# Acoustic phonons as Goldstone modes: solution key

**Question.** (a) Show that translation invariance makes the inverse static phonon propagator, self-energy included, annihilate uniform displacements. (b) Find its leading form at small wavevector and the resulting dispersion. (c) Count the gapless branches of a crystal. (d) Show how a substrate or a long-range force opens a gap. (e) Explain the four gapless branches of a carbon nanotube and find their dispersions. (f) Evaluate them for a model tube.

## Premises and conventions

Atoms $i=1,\dots,N$ have equal mass $M$, positions $\mathbf r_i$ and mean positions $\mathbf x_i=\langle\mathbf r_i\rangle$. They are labelled, without exchange. Cartesian indices are $a,b,c,d$, summed when repeated; the space dimension is also written $d$ where no index is meant. The potential $V$ is invariant under uniform translations and rotations. A weak anchor of stiffness $\kappa$ to reference sites $\mathbf R_i$ fixes the body in space, and static forces $\mathbf f_i$ serve as probes:

$$H[f]=\sum_i\frac{\mathbf p_i^2}{2M}+V+\frac{\kappa}{2}\sum_i|\mathbf r_i-\mathbf R_i|^2-\sum_i\mathbf f_i\cdot\mathbf r_i .$$

With $\beta=1/k_BT$ and $\delta r=r-\langle r\rangle$, the propagator at Matsubara frequency $\nu$ is

$$G_{ia,jb}(i\nu)=-\frac1\hbar\int_0^{\beta\hbar}d\tau\,e^{i\nu\tau}\langle \delta r_{ia}(\tau)\,\delta r_{jb}(0)\rangle .$$

Dyson's equation defines the self-energy $\Sigma$. With $\Phi$ the matrix of second derivatives of $V$ plus anchor at the reference sites,

$$G^{-1}(i\nu)=-M\nu^2-\Phi-\Sigma(i\nu).$$

"Static" means $\nu=0$.

## (a) Ward identity

**Step 1: the static propagator is a response.** Let $F[f]=-k_BT\ln\mathrm{Tr}\,e^{-\beta H[f]}$. Its first derivative gives $x_{ia}=-\partial F/\partial f_{ia}$. Expanding $e^{-\beta H[f]}$ to first order in a change of force gives

$$\chi_{ia,jb}\equiv\frac{\partial x_{ia}}{\partial f_{jb}}=\frac1\hbar\int_0^{\beta\hbar}d\tau\,\langle\delta r_{ia}(\tau)\,\delta r_{jb}(0)\rangle=-G_{ia,jb}(0).$$

Hence the static stiffness $K\equiv\chi^{-1}$ obeys

$$K=-G^{-1}(0)=\Phi+\Sigma(0).$$

**Step 2: translate inside the trace.** A unitary translation $\mathbf r_i\to\mathbf r_i+\mathbf a$ leaves the trace, the kinetic energy and $V$ unchanged. The anchor gains $\kappa\,\mathbf a\cdot\sum_i(\mathbf r_i-\mathbf R_i)+N\kappa a^2/2$, and the probe term gains $-\mathbf a\cdot\sum_i\mathbf f_i$. The term linear in $\mathbf r_i$ acts as a change of force by $-\kappa\mathbf a$, so

$$F[f]=F[f-\kappa\mathbf a]-\mathbf a\cdot\sum_i\mathbf f_i-\kappa\,\mathbf a\cdot\sum_i\mathbf R_i+\tfrac12N\kappa a^2 .$$

Taking $-\partial/\partial\mathbf f_i$ and then replacing $f$ by $f+\kappa\mathbf a$ gives

$$\mathbf x_i[f+\kappa\mathbf a]=\mathbf x_i[f]+\mathbf a .$$

**Step 3: differentiate.** The derivative with respect to $a_b$ at $\mathbf a=0$, $f=0$ is $\kappa\sum_j\chi_{ia,jb}=\delta_{ab}$. Multiplication by $K$ yields

$$\boxed{\;\sum_jK_{ia,jb}=\kappa\,\delta_{ab}\;}$$

No expansion in anharmonicity was made. As $\kappa\to0$, $G^{-1}(0)$ annihilates uniform displacements. Since the second derivatives of $V$ sum to zero by translation invariance, $\Phi$ alone has row sum $\kappa\delta_{ab}$. The static self-energy therefore satisfies $\sum_j\Sigma_{ia,jb}(0)=0$ by itself.

## (b) Small wavevectors

Further premises: the crystal has one atom per cell of volume $v_0$; it is stable and free of stress; its mean positions stay ordered when $N\to\infty$ is taken before $\kappa\to0$; and forces are short-ranged, so that the free energy of a slowly varying displacement $\mathbf u(\mathbf x)$ is an integral over a local density.

The Legendre transform $\Gamma[x]=F+\sum_i\mathbf f_i\cdot\mathbf x_i$ has $\partial\Gamma/\partial\mathbf x_i=\mathbf f_i$, so its second derivative is $\partial f/\partial x=\chi^{-1}=K$. Thus $K$ measures free energy at fixed temperature.

Translation invariance removes any dependence of the density on $\mathbf u$ itself. Rotation invariance leaves, at leading order in gradients, the strain

$$\tfrac12(\partial_au_c+\partial_cu_a+\partial_au_b\,\partial_cu_b).$$

Absence of stress removes the term linear in strain. To second order in $\mathbf u$,

$$\Delta\Gamma=\frac12\int d^dx\;C_{acbd}\,\partial_cu_a\,\partial_du_b ,$$

where $C$ holds the isothermal elastic constants. Insert $u_a=U_a\cos(\mathbf q\cdot\mathbf x)$. The average of $\sin^2$ is $1/2$, so the right side is $\tfrac14Nv_0C_{acbd}q_cq_dU_aU_b$. In terms of the Fourier transform $K(\mathbf q)$, real because a one-atom lattice has inversion symmetry, the same energy is $\tfrac14N\,U_aK_{ab}(\mathbf q)U_b$. Comparison gives

$$\boxed{\;G^{-1}_{ab}(\mathbf q,0)=-K_{ab}(\mathbf q)=-v_0\,C_{acbd}\,q_cq_d+o(q^2)\;}$$

For the dispersion, take as a premise that $\Sigma(\mathbf q,\omega)$ may be replaced by $\Sigma(\mathbf q,0)$. Continuation $i\nu\to\omega$ then puts the poles at $M\omega^2\mathbf e=K(\mathbf q)\mathbf e$. With $\rho=M/v_0$,

$$\rho\,\omega^2e_a=C_{acbd}\,q_cq_d\,e_b .$$

The right side scales as $q^2$ and is positive by stability, so $\omega=c(\hat{\mathbf q})\,q$.

## (c) Counting in a crystal

With $s$ atoms per cell, $K(\mathbf q)$ is a $ds\times ds$ Hermitian matrix acting on patterns that repeat from cell to cell up to a phase. For short-range forces its eigenvalues are continuous in $\mathbf q$. The number of branches with $\omega\to0$ as $\mathbf q\to0$ is therefore the number of null vectors of $K(0)$.

Part (a) supplies $d$ of them, the uniform translations. Stability is taken to mean that $K(0)$ has no null vectors except those required by symmetry.

A rigid rotation in $d=3$ displaces site $\mathbf R$ by $\boldsymbol\theta\times\mathbf R$. This grows with $\mathbf R$, so it is not a cell-periodic pattern and is no vector in the space on which $K(0)$ acts. The same holds for the rotation generators in any $d\ge2$. A slowly varying local rotation is $\tfrac12\nabla\times\mathbf u$, a function of the displacement field already counted. The broken rotations add no branches, and $d$ gapless branches remain.

## (d) Two ways to a gap

**Substrate.** Keep $\kappa$ finite. The forces derived from $V$ sum to zero, so the centre of mass $\mathbf X$ obeys, for $f=0$ and with $\mathbf X_0$ the mean of the $\mathbf R_i$,

$$M\ddot{\mathbf X}=-\kappa(\mathbf X-\mathbf X_0).$$

Uniform displacements oscillate at $\omega_0=\sqrt{\kappa/M}$, whatever the anharmonicity of $V$. The anchor breaks translation invariance, and the gap follows.

**Long-range force.** Let a three-dimensional crystal carry charge density $\rho_0$ on a rigid, uniform neutralising background of permittivity $\varepsilon_0$. A longitudinal wave $u\propto\cos qx$ with $q\ne0$ creates the charge density $-\rho_0\,\partial_xu$. Gauss's law with zero mean field gives $E=-\rho_0u/\varepsilon_0$. The force density $\rho_0E=-\rho_0^2u/\varepsilon_0$ does not vanish as $q\to0$. Since the elastic restoring force is of order $q^2$,

$$\omega^2\to\frac{\rho_0^2}{\varepsilon_0\,\rho}\qquad(q\to0).$$

A displacement with $q=0$ produces no charge density and no force, in agreement with the Ward identity. The gap arises because $K(\mathbf q)$ is discontinuous at $\mathbf q=0$, against the continuity premise of part (c).

## (e) The nanotube

Premises: the tube is periodic along its axis $z$, straight, free of axial tension and bound by short-range forces. It has a rotation axis of order three or higher and a mirror plane containing that axis. Atoms vibrate harmonically about a minimum of $V$ at sites $\mathbf R_j$, and first $\kappa=0$, so $K=\Phi$.

**Null vectors.** Rotating the whole structure maps one minimum of $V$ onto another, where the gradient vanishes again. Differentiating this vanishing gradient with respect to the angle gives

$$\sum_j\Phi_{ij}\,(\boldsymbol\theta\times\mathbf R_j)=0 .$$

For $\boldsymbol\theta\parallel\hat{\mathbf z}$ the pattern is $\theta(-y_j,x_j,0)$. It does not contain $z_j$, so it repeats in every cell and is a null vector of $K(q=0)$. Its sum over a cell vanishes because of the rotation axis, so it is orthogonal to the translations. For $\boldsymbol\theta\parallel\hat{\mathbf x}$ the pattern is $\theta(0,-z_j,y_j)$, which grows along the tube and is excluded as in part (c); $\boldsymbol\theta\parallel\hat{\mathbf y}$ behaves likewise. Three translations and one rotation, with the stability premise, give **four gapless branches**.

**Energy at long wavelength.** Let $u(z)$ be the axial displacement, $\varphi(z)$ the twist angle and $\mathbf w(z)$ the transverse displacement. Translations and axial rotation allow these fields to enter through derivatives only. The rotation axis forbids quadratic coupling of $\mathbf w$ to $u$ or $\varphi$, and makes the bending stiffness isotropic. The mirror reverses $\varphi$ but not $u$, so it forbids $u'\varphi'$.

Transverse rotations restrict $\mathbf w$ further. A uniform slope $w'$ is a rigid rotation combined with a stretch by the factor $\sqrt{1+w'^2}$. Without tension its energy is quadratic in the extension $\sqrt{1+w'^2}-1\approx w'^2/2$, hence of order $w'^4$. No $w'^2$ term exists, and the leading term is $|\mathbf w''|^2$. Per unit length,

$$\mathcal E=\tfrac12S\,u'^2+\tfrac12D\,\varphi'^2+\tfrac12B\,|\mathbf w''|^2,\qquad \mathcal T=\tfrac12m(\dot u^2+|\dot{\mathbf w}|^2)+\tfrac12J\dot\varphi^2 .$$

Plane waves then obey

$$\omega_L^2=\frac Sm\,q^2,\qquad \omega_T^2=\frac DJ\,q^2,\qquad \omega_F^2=\frac Bm\,q^4\ \text{(two branches)}.$$

**Coefficients for a sheet model.** Model the wall as an isotropic elastic sheet rolled to radius $r$, with mass per area $\sigma$, two-dimensional Young modulus $Y$, Poisson ratio $\nu_P$ and shear modulus $\mu=Y/[2(1+\nu_P)]$. The sheet's own bending energy is left out of these coefficients; the stability premise covers distortions that make the cross-section oval.

- Mass: $m=2\pi r\sigma$ and $J=2\pi r^3\sigma$.
- Stretch: the free wall contracts sideways and carries uniaxial stress, so $S=2\pi rY$.
- Twist: the shear strain is $r\varphi'$, so $D=2\pi r^3\mu$.
- Bending along $y$: the axial strain is $-y\,w''$. The added cross-section displacements $u_x=\nu_Pw''xy$ and $u_y=\nu_Pw''(y^2-x^2)/2$ produce the strain $\nu_Py\,w''$ in every transverse direction and no shear in the cross-section. The stress is again uniaxial, and

$$B=Y\int_0^{2\pi}(r\sin\theta)^2\,r\,d\theta=\pi r^3Y .$$

The sideways motions carry additional powers of $qr$ and do not affect the leading kinetic energy. Therefore

$$\boxed{\;\omega_L=\sqrt{\frac Y\sigma}\,q,\qquad \omega_T=\sqrt{\frac\mu\sigma}\,q,\qquad \omega_F=\sqrt{\frac{Y}{2\sigma}}\;r\,q^2\;}$$

**On a substrate.** An anchor of stiffness $\kappa$ per atom, equal in all directions and centred on the sites $\mathbf R_j$, adds $\kappa$ times the unit matrix to $K(q)$. Every branch becomes $\sqrt{\omega^2(q)+\kappa/M}$, and all four acquire the gap $\omega_0=\sqrt{\kappa/M}$.

## (f) Numerical illustration

The model tube has assumed radius $r=$ 0.7 nm, assumed sheet modulus $Y=$ 350 N/m, assumed Poisson ratio $\nu_P=$ 0.2 and an assumed density of 38 atoms per nm². With $M=$ 12 amu, the mass per area is $\sigma=$ 7.57 × 10⁻⁷ kg/m². The wavelength is $\lambda=$ 100 nm, so $qr=$ 0.0440. The substrate is an anchor of assumed stiffness $\kappa=$ 0.01 N/m per atom.

The two sound speeds are $\sqrt{Y/\sigma}=$ 2.15 × 10⁴ m/s and $\sqrt{\mu/\sigma}=$ 1.39 × 10⁴ m/s. The frequencies $\omega/2\pi$ are:

| Branch | Number | Free tube (GHz) | Anchored tube (GHz) |
|---|---|---|---|
| Longitudinal | 1 | 215 | 242.8 |
| Twist | 1 | 139 | 178.8 |
| Flexural | 2 | 6.69 | 112.9 |

The anchored branches start at the gap $\omega_0/2\pi=$ 112.7 GHz. On the free tube, doubling the wavelength halves the longitudinal and twist frequencies and divides the flexural frequency by four, so all four branches reach zero frequency as $q\to0$.

Towards small $q$ the anchored branches level off at the common gap of 112.7 GHz, while the free branches keep falling, the flexural pair twice as steeply on logarithmic axes as the other two. The curves give $\omega/2\pi$ against $q$ from the long-wavelength formulas of part (e), with $r=$ 0.7 nm, $Y=$ 350 N/m, $\nu_P=$ 0.2 and the same $\sigma$ as above; the anchored tube has $\kappa=$ 0.01 N/m per atom. Each flexural curve stands for two branches.

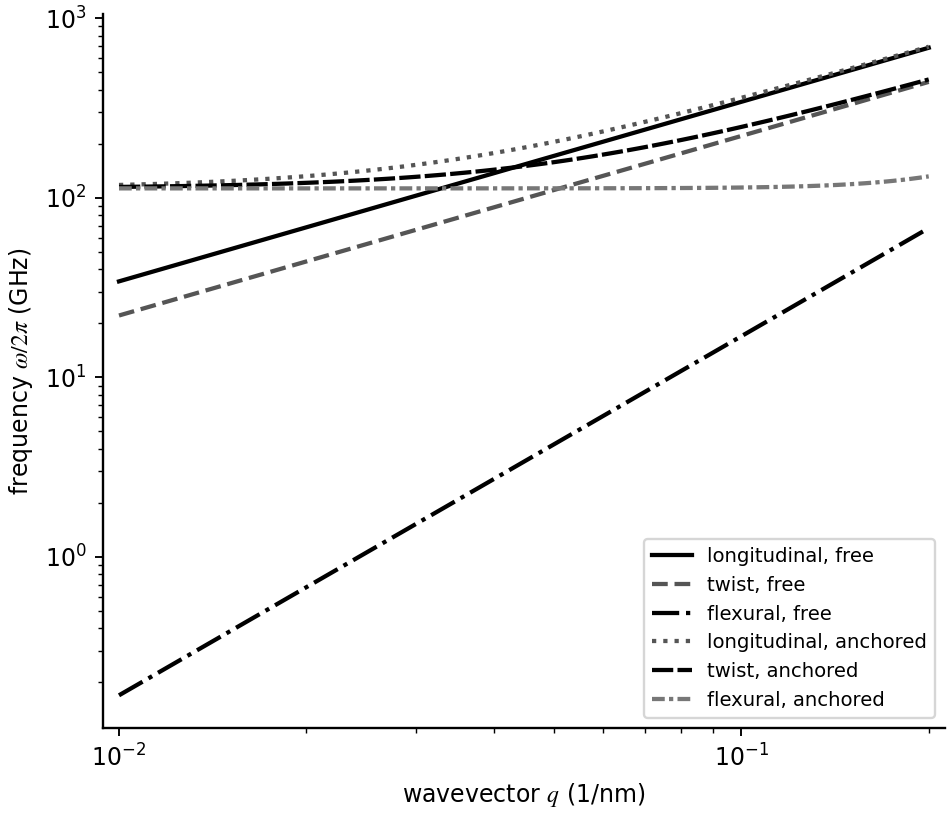

